# Why is the orbital $g$ factor of hydrogen $1-m/M$ and not $1+m/M$?

## Question

In the energy levels of hydrogen, the motion of the nucleus (mass $M$) is taken into account by replacing the electron mass $m$ with the reduced mass $m_r=mM/(m+M)$. If I make the same replacement in the Bohr magneton $e\hbar/2m$, I get an orbital $g$ factor $g_L=m/m_r=1+m/M$. But the result I am trying to prove is $g_L=1-m/M$, with an extra two-electron contribution, the Phillips term, in atoms with several electrons.

Where does my sign go wrong? How can the centre of mass be removed at all, when the vector potential depends on where the atom is? And how different are the $2p$ states of hydrogen and deuterium as a result?

## Answer

The reduced mass comes from the kinetic energy, where the inverse masses add to $1/m+1/M$. In the magnetic moment each inverse mass is weighted with the charge of its particle, and for hydrogen the combination is $1/m-1/M$. The derivation below obtains this from the Hamiltonian of all the particles, for any number of electrons.

### 1. Premises and conventions

The atom consists of a point nucleus of mass $M$ and charge $Ze$, and $N$ electrons of mass $m$ and charge $-e$, with $e>0$ and SI units. A Greek index $\alpha=0,1,\dots,N$ runs over all particles, $0$ being the nucleus. The indices $i,j$ run over the electrons.

The particles are nonrelativistic and interact through the Coulomb energy $V$, which depends on their separations. The field $\mathbf B$ is uniform and static, and I use the symmetric gauge. For any vector $\mathbf a$, write

$$\mathbf A(\mathbf a)=\tfrac12\,\mathbf B\times\mathbf a .$$

This function is linear in $\mathbf a$. With positions $\mathbf x_\alpha$, canonical momenta $\boldsymbol\pi_\alpha=-i\hbar\nabla_\alpha$, charges $q_\alpha$ and masses $m_\alpha$, the Hamiltonian is

$$H=\sum_\alpha\frac{\left[\boldsymbol\pi_\alpha-q_\alpha\mathbf A(\mathbf x_\alpha)\right]^2}{2m_\alpha}+V. \tag{1}$$

The model contains no spin–orbit or hyperfine coupling. The Zeeman energies of the spins contain neither positions nor momenta, so the steps below leave them unchanged and I do not write them. Electron spin enters through the antisymmetry of the wave function.

The Bohr magneton $\mu_B=e\hbar/2m$ is defined with the free electron mass. The orbital moment $\boldsymbol\mu$ is defined by writing the part of the internal Hamiltonian that is linear in the field as $H_Z=-\boldsymbol\mu\cdot\mathbf B$. Within a term of orbital angular momentum $L\neq0$, the factor $g_L$ is defined by $\boldsymbol\mu=-g_L\mu_B\mathbf L/\hbar$.

### 2. Centre-of-mass and internal coordinates

Let $M_t=M+Nm$ be the total mass, and introduce the centre of mass and the electron positions relative to the nucleus:

$$\mathbf R=\frac{M\mathbf x_0+m\sum_i\mathbf x_i}{M_t},\qquad \mathbf r_i=\mathbf x_i-\mathbf x_0 .$$

Their conjugate momenta are $\mathbf P=-i\hbar\nabla_{\mathbf R}$ and $\mathbf p_i=-i\hbar\nabla_{\mathbf r_i}$. Abbreviate $\mathbf r_\Sigma=\sum_i\mathbf r_i$ and $\mathbf p_\Sigma=\sum_i\mathbf p_i$. Solving for the positions, and applying the chain rule to the momenta, gives

$$\mathbf x_\alpha=\mathbf R+\boldsymbol\rho_\alpha,\qquad \boldsymbol\pi_\alpha=\frac{m_\alpha}{M_t}\mathbf P+\mathbf k_\alpha, \tag{2}$$

where

$$\boldsymbol\rho_0=-\frac{m}{M_t}\mathbf r_\Sigma,\qquad \boldsymbol\rho_i=\mathbf r_i-\frac{m}{M_t}\mathbf r_\Sigma,\qquad \mathbf k_0=-\mathbf p_\Sigma,\qquad \mathbf k_i=\mathbf p_i. \tag{3}$$

The internal momenta satisfy $\sum_\alpha\mathbf k_\alpha=0$. Define $\mathbf L=\sum_i\mathbf r_i\times\mathbf p_i$. By (3), the angular momenta of the nucleus and of the electrons about the centre of mass are

$$\boldsymbol\rho_0\times\mathbf k_0=\frac{m}{M_t}\,\mathbf r_\Sigma\times\mathbf p_\Sigma,\qquad \sum_i\boldsymbol\rho_i\times\mathbf k_i=\mathbf L-\frac{m}{M_t}\,\mathbf r_\Sigma\times\mathbf p_\Sigma. \tag{4}$$

They add up to $\mathbf L$. Thus $\mathbf L$, the quantity quantised in units of $\hbar$, is the internal angular momentum of the whole atom, and part of it belongs to the nucleus.

### 3. Removing the centre of mass in the field

Inserting (2) into (1) leaves a term $q_\alpha\mathbf A(\mathbf R)$ in each kinetic momentum, so the internal motion appears to depend on the position of the atom. A unitary transformation removes these terms from the internal motion. Define the total charge and the electric dipole moment about the centre of mass,

$$Q=(Z-N)e,\qquad \mathbf d=\sum_\alpha q_\alpha\boldsymbol\rho_\alpha=\sum_\alpha q_\alpha\mathbf x_\alpha-Q\mathbf R,$$

and write the wave function as

$$\Psi=e^{i\chi/\hbar}\,\Phi,\qquad \chi=\mathbf A(\mathbf R)\cdot\mathbf d=-\mathbf A(\mathbf d)\cdot\mathbf R .$$

The two forms of $\chi$ are equal because a triple product changes sign when two of its vectors are exchanged. The Hamiltonian $H'$ that acts on $\Phi$ is (1) with $\boldsymbol\pi_\alpha$ replaced by $\boldsymbol\pi_\alpha+\nabla_\alpha\chi$.

A displacement of $\mathbf x_\alpha$ moves $\mathbf R$ by $m_\alpha/M_t$ times that displacement, and changes $\mathbf d$ by $q_\alpha-Qm_\alpha/M_t$ times it. Therefore

$$\nabla_\alpha\chi=-\frac{m_\alpha}{M_t}\mathbf A(\mathbf d)+\left(q_\alpha-\frac{Qm_\alpha}{M_t}\right)\mathbf A(\mathbf R).$$

The term $q_\alpha\mathbf A(\mathbf R)$ cancels the unwanted one, and the kinetic momentum of particle $\alpha$ becomes

$$\frac{m_\alpha}{M_t}\left[\mathbf K-\mathbf A(\mathbf d)\right]+\mathbf c_\alpha, \tag{5}$$

with

$$\mathbf K=\mathbf P-Q\mathbf A(\mathbf R),\qquad \mathbf c_\alpha=\mathbf k_\alpha-q_\alpha\mathbf A(\boldsymbol\rho_\alpha).$$

Now square (5), divide by $2m_\alpha$ and sum. In the cross terms the masses $m_\alpha$ cancel, leaving $\sum_\alpha\mathbf c_\alpha=-\mathbf A(\mathbf d)$. This commutes with $\mathbf K$, because $\mathbf d$ depends on the internal coordinates and $\mathbf K$ acts on $\mathbf R$. The kinetic energy is then

$$\frac{[\mathbf K-\mathbf A(\mathbf d)]^2}{2M_t}-\frac{[\mathbf K-\mathbf A(\mathbf d)]\cdot\mathbf A(\mathbf d)}{M_t}+\sum_\alpha\frac{\mathbf c_\alpha^2}{2m_\alpha}.$$

In $\mathbf c_\alpha^2$ the order of the factors does not matter: each Cartesian component of $\mathbf A(\boldsymbol\rho_\alpha)$ contains the other two components of $\boldsymbol\rho_\alpha$, and these commute with the component of $\mathbf k_\alpha$ that multiplies it. Using $\mathbf A(\boldsymbol\rho)\cdot\mathbf k=\tfrac12\mathbf B\cdot(\boldsymbol\rho\times\mathbf k)$ and $2\mathbf A(\mathbf d)=\mathbf B\times\mathbf d$, we obtain

$$H'=\frac{\mathbf K^2}{2M_t}-\frac{\mathbf K\cdot(\mathbf B\times\mathbf d)}{M_t}+H_0+H_Z+H_D, \tag{6}$$

where the three internal parts are of order zero, one and two in the field:

$$H_0=\sum_i\frac{\mathbf p_i^2}{2m}+\frac{\mathbf p_\Sigma^2}{2M}+V,$$

$$H_Z=-\mathbf B\cdot\sum_\alpha\frac{q_\alpha}{2m_\alpha}\,\boldsymbol\rho_\alpha\times\mathbf k_\alpha, \tag{7}$$

$$H_D=\sum_\alpha\frac{q_\alpha^2\,\mathbf A(\boldsymbol\rho_\alpha)^2}{2m_\alpha}+\frac{3\,\mathbf A(\mathbf d)^2}{2M_t}.$$

The first two terms of (6) are dealt with as follows.

- **Neutral atom.** Here $\mathbf K=\mathbf P$, and $H'$ does not contain $\mathbf R$, so $\mathbf P$ is conserved. I take the eigenvalue $\mathbf P=0$ as the definition of an atom at rest. Both terms then vanish.
- **Ion.** The first term is the cyclotron motion of the ion as a whole and is the same for every internal state. The second is odd under the inversion $\mathbf r_i\to-\mathbf r_i$, so it has no matrix elements between internal states of equal parity. For ions I assume that the level considered is not degenerate with one of opposite parity. This coupling then causes no shift in first-order perturbation theory.

### 4. The orbital moment

Insert the two angular momenta (4) into (7):

$$\boldsymbol\mu=-\frac{e}{2m}\left[\mathbf L-\frac{m}{M_t}\mathbf r_\Sigma\times\mathbf p_\Sigma\right]+\frac{Ze}{2M}\,\frac{m}{M_t}\,\mathbf r_\Sigma\times\mathbf p_\Sigma .$$

The first part is the moment of the electrons and the second is that of the moving nucleus. Collecting the coefficients,

$$\boldsymbol\mu=-\frac{\mu_B}{\hbar}\left[\mathbf L-\kappa\,\mathbf r_\Sigma\times\mathbf p_\Sigma\right],$$

$$\kappa=\frac{m}{M_t}\left(1+\frac{Zm}{M}\right)=\frac mM\left[1+\frac{(Z-N)\,m}{M_t}\right]. \tag{8}$$

For a neutral atom $\kappa=m/M$, with no expansion in the mass ratio. For an ion, $\kappa$ differs from $m/M$ by $(Z-N)(m/M)^2$ in leading order.

The product $\mathbf r_\Sigma\times\mathbf p_\Sigma$ is a double sum over electrons. Its terms with $i=j$ make up $\mathbf L$, so

$$\mathbf r_\Sigma\times\mathbf p_\Sigma=\mathbf L+\mathbf W,\qquad \mathbf W=\sum_{i\neq j}\mathbf r_i\times\mathbf p_j,$$

where the sum runs over ordered pairs. The orbital moment is therefore

$$\boxed{\;\boldsymbol\mu=-\frac{\mu_B}{\hbar}\left[\left(1-\frac mM\right)\mathbf L-\frac mM\sum_{i\neq j}\mathbf r_i\times\mathbf p_j\right]\;} \tag{9}$$

to first order in $m/M$ for an ion, and to all orders for a neutral atom.

To extract $g_L$, take a term of $H_0$ with $L\neq0$, in a field weak enough that $H_Z$ can be treated in first order within that term. The operator $\mathbf W$ is independent of spin and is a vector under the rotations generated by $\mathbf L$. By the Wigner–Eckart theorem, its matrix within the term is a number $w$ times the matrix of $\mathbf L$. Evaluating $w$ in the state with $M_L=L$ gives

$$g_L=1-\frac mM\,(1+w),\qquad w=\frac{\langle W_z\rangle_{M_L=L}}{\hbar L}. \tag{10}$$

The contribution $-(m/M)\,w$ is the Phillips term.

### 5. One electron, and the sign

With one electron there are no pairs, so $\mathbf W=0$ and

$$g_L=1-\frac mM, \tag{11}$$

independently of the radial wave function.

For the neutral atom, $Z=N=1$, the origin of the sign can be read from (5). Put $\mathbf P=0$, $\mathbf d=-e\mathbf r$, $\boldsymbol\rho_1=(M/M_t)\mathbf r$ and $\boldsymbol\rho_0=-(m/M_t)\mathbf r$. The kinetic momentum of the electron becomes $\mathbf p+e\mathbf A(\mathbf r)$ and that of the nucleus becomes $-[\mathbf p-e\mathbf A(\mathbf r)]$. Hence

$$H'=\frac{[\mathbf p+e\mathbf A(\mathbf r)]^2}{2m}+\frac{[\mathbf p-e\mathbf A(\mathbf r)]^2}{2M}+V .$$

With $\mathbf B$ along $z$, this expands to

$$H'=\frac{\mathbf p^2}{2m_r}+V+\frac{eB}{2}\left(\frac1m-\frac1M\right)L_z+\frac{e^2B^2}{8m_r}\,(x^2+y^2). \tag{12}$$

The terms even in the charge contain $1/m+1/M=1/m_r$, and the term odd in the charge contains $1/m-1/M$. Replacing $m$ by $m_r$ throughout amounts to giving both brackets the same sign of $e\mathbf A$, and that is the step at which your sign goes wrong.

Equation (4) divides the result between the two particles. The electron carries the fraction $M/M_t$ of $\mathbf L$. The nucleus carries the fraction $m/M_t$, with a charge-to-mass ratio $-m/M$ times that of the electron. So

$$g_L=\frac{M}{M_t}-\frac{m^2}{MM_t}=\frac{M^2-m^2}{M(M+m)}=1-\frac mM. \tag{13}$$

The first-order correction arises because the electron carries less than the whole angular momentum. The current of the nucleus itself contributes in second order.

The mass ratio $m/M$ runs in the figure from 0 (an infinitely heavy nucleus) to 1 (equal masses), and the curves show $g_L$ for $Z=N=1$, its two parts in (13), and the reduced-mass guess $1+m/M$. The guess rises, whereas $g_L$ and the electron part fall with the same initial slope, and the nuclear part starts with zero slope. At equal masses the two parts cancel and $g_L=0$.

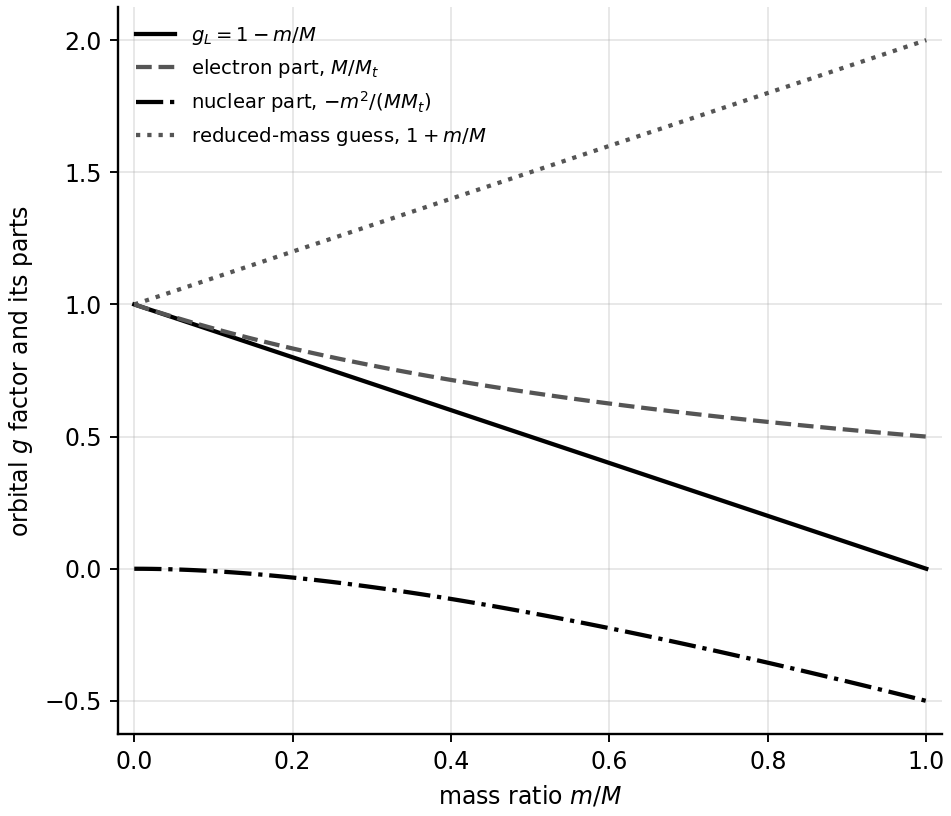

Equation (12) also gives a splitting that isolates $g_L$. The operator $L_z$ commutes with $H'$, so the Zeeman term is the constant $g_L\mu_BB\,m_\ell$ among states with $L_z=\hbar m_\ell$. The rest of $H'$ is unchanged by the reflection $y\to-y$, which turns $m_\ell$ into $-m_\ell$. It therefore contributes equally to the two states that develop from $2p$ with $m_\ell=\pm1$, and

$$E_{+1}-E_{-1}=2g_L\mu_BB \tag{14}$$

holds in this model without an expansion in $B$. The $2s$ state has $m_\ell=0$ and does not mix with either of them.

### 6. Several electrons: the Phillips term

Since $w$ is multiplied by $m/M$ in (10), its value for an infinitely heavy nucleus is sufficient for $g_L$ to first order. For this section I add the premise that the state with $M_L=L$ is a single Slater determinant of orthonormal central-field spin orbitals $a,b,\dots$, each with a definite $\ell$. The Slater–Condon rule for a two-electron operator gives

$$\langle\mathbf W\rangle=\sum_{a\neq b}\Big[\langle a|\mathbf r|a\rangle\times\langle b|\mathbf p|b\rangle-\langle a|\mathbf r|b\rangle\times\langle b|\mathbf p|a\rangle\Big],$$

summed over ordered pairs of occupied spin orbitals. Both $\mathbf r$ and $\mathbf p$ are odd under inversion and each orbital has definite parity, so the direct terms vanish. The exchange terms remain:

$$\langle\mathbf W\rangle=-\sum_{a\neq b}\langle a|\mathbf r|b\rangle\times\langle b|\mathbf p|a\rangle. \tag{15}$$

Neither operator acts on spin, so $a$ and $b$ must have the same spin projection. Both are vectors, which requires $|\ell_a-\ell_b|\le1$, and parity excludes $\ell_a=\ell_b$. The Phillips term thus consists of **exchange matrix elements between occupied orbitals of equal spin projection with angular momenta $\ell$ and $\ell\pm1$**.

To evaluate one case, take a model three-electron atom in the configuration $1s^2\,2p$, with the $p$ electron in $m_\ell=+1$. This determinant is the $M_L=1$ member of a $^2P$ term. With real radial functions normalised by $\int_0^\infty u^2r^2\,dr=1$, the orbitals are

$$\phi_s=\frac{u_s(r)}{\sqrt{4\pi}},\qquad \phi_x=\sqrt{\frac{3}{4\pi}}\;u_p(r)\,\frac xr,\qquad \phi_+=\frac{\phi_x+i\phi_y}{\sqrt2},$$

where $\phi_y$ is $\phi_x$ with $y$ in place of $x$. The angular average of $x^2/r^2$ is $1/3$. Using it, with an integration by parts in the second line, the two integrals needed are

$$\xi=\langle\phi_s|x|\phi_x\rangle=\frac1{\sqrt3}\int_0^\infty u_s\,u_p\,r^3\,dr,$$

$$\eta=\langle\phi_s|\partial_x|\phi_x\rangle=-\frac1{\sqrt3}\int_0^\infty u_s'\,u_p\,r^2\,dr .$$

In Cartesian components,

$$\langle\phi_s|\mathbf r|\phi_+\rangle=\frac{\xi}{\sqrt2}\,(1,i,0),\qquad \langle\phi_+|\mathbf p|\phi_s\rangle=\frac{i\hbar\eta}{\sqrt2}\,(1,-i,0).$$

The $z$ component of their cross product is $\tfrac12 i\hbar\xi\eta\,(-i-i)=\hbar\xi\eta$. The pair in the opposite order gives the complex conjugate, which is the same number. One of the two $s$ electrons has the spin of the $p$ electron, so (15) gives $w=-2\xi\eta$.

Suppose further that both orbitals are eigenfunctions of one Hamiltonian $H_1=\mathbf p^2/2m+U(r)$, with energies $\varepsilon_s$ and $\varepsilon_p$. The commutator $[H_1,x]=-(\hbar^2/m)\,\partial_x$ gives $\eta=m(\varepsilon_p-\varepsilon_s)\xi/\hbar^2$. Then

$$g_L=1-\frac mM\,(1-f),\qquad f=2\xi\eta=\frac{2m(\varepsilon_p-\varepsilon_s)\,\xi^2}{\hbar^2}, \tag{16}$$

where $f$ is the one-electron oscillator strength from the $s$ orbital to the $p$ subshell.

For assumed hydrogenic orbitals with a common inverse length $\zeta$,

$$u_s=2\zeta^{3/2}e^{-\zeta r},\qquad u_p=\frac{\zeta^{5/2}}{2\sqrt6}\,r\,e^{-\zeta r/2},$$

the integrals are $\xi=2^7\sqrt2/(3^5\zeta)$ and $\eta=2^4\sqrt2\,\zeta/3^4$. The scale cancels, and $f=2^{13}/3^9$, or 0.416. In this model the Phillips term is of the same order in $m/M$ as the one-electron correction and cancels that fraction of it.

### 7. Numbers for H $2p$ and D $2p$

Hydrogen and deuterium are neutral and have one electron, so there is no Phillips term and (11), (13) and (14) apply. I take the atomic masses $M_t$ as given and use $M=M_t-m$ for the nuclear mass. In a field of 1 T, define the frequency

$$\nu=\frac{E_{+1}-E_{-1}}{2h}=g_L\,\frac{\mu_BB}{h},$$

with $h=2\pi\hbar$. For an infinitely heavy nucleus it would be $\nu_\infty=\mu_BB/h$, which is 13996.24 MHz. The Hamiltonian (1) gives the following values for atoms at rest.

| Quantity | H $2p$ | D $2p$ |
|---|---|---|
| Atomic mass $M_t$ (amu) | 1.007825 | 2.014102 |
| $m/M$ | 5.4462 × 10⁻⁴ | 2.7244 × 10⁻⁴ |
| Nuclear-current part, $m^2/(MM_t)$ | 2.96 × 10⁻⁷ | 7.42 × 10⁻⁸ |
| $g_L=1-m/M$ | 0.9994554 | 0.9997276 |
| $\nu$ (MHz) | 13988.62 | 13992.43 |
| $\nu-\nu_\infty$ (MHz) | -7.62 | -3.81 |

Both $g$ factors lie below 1, and the correction in deuterium is about half that in hydrogen. Deuterium therefore has the larger orbital $g$ factor:

$$g_L(\mathrm D)-g_L(\mathrm H)=m\left(\frac1{M_{\mathrm H}}-\frac1{M_{\mathrm D}}\right),$$

where $M_{\mathrm H}$ and $M_{\mathrm D}$ are the nuclear masses. This difference is 2.722 × 10⁻⁴, and at 1 T it places $\nu$ for D $2p$ higher than for H $2p$ by 3.81 MHz.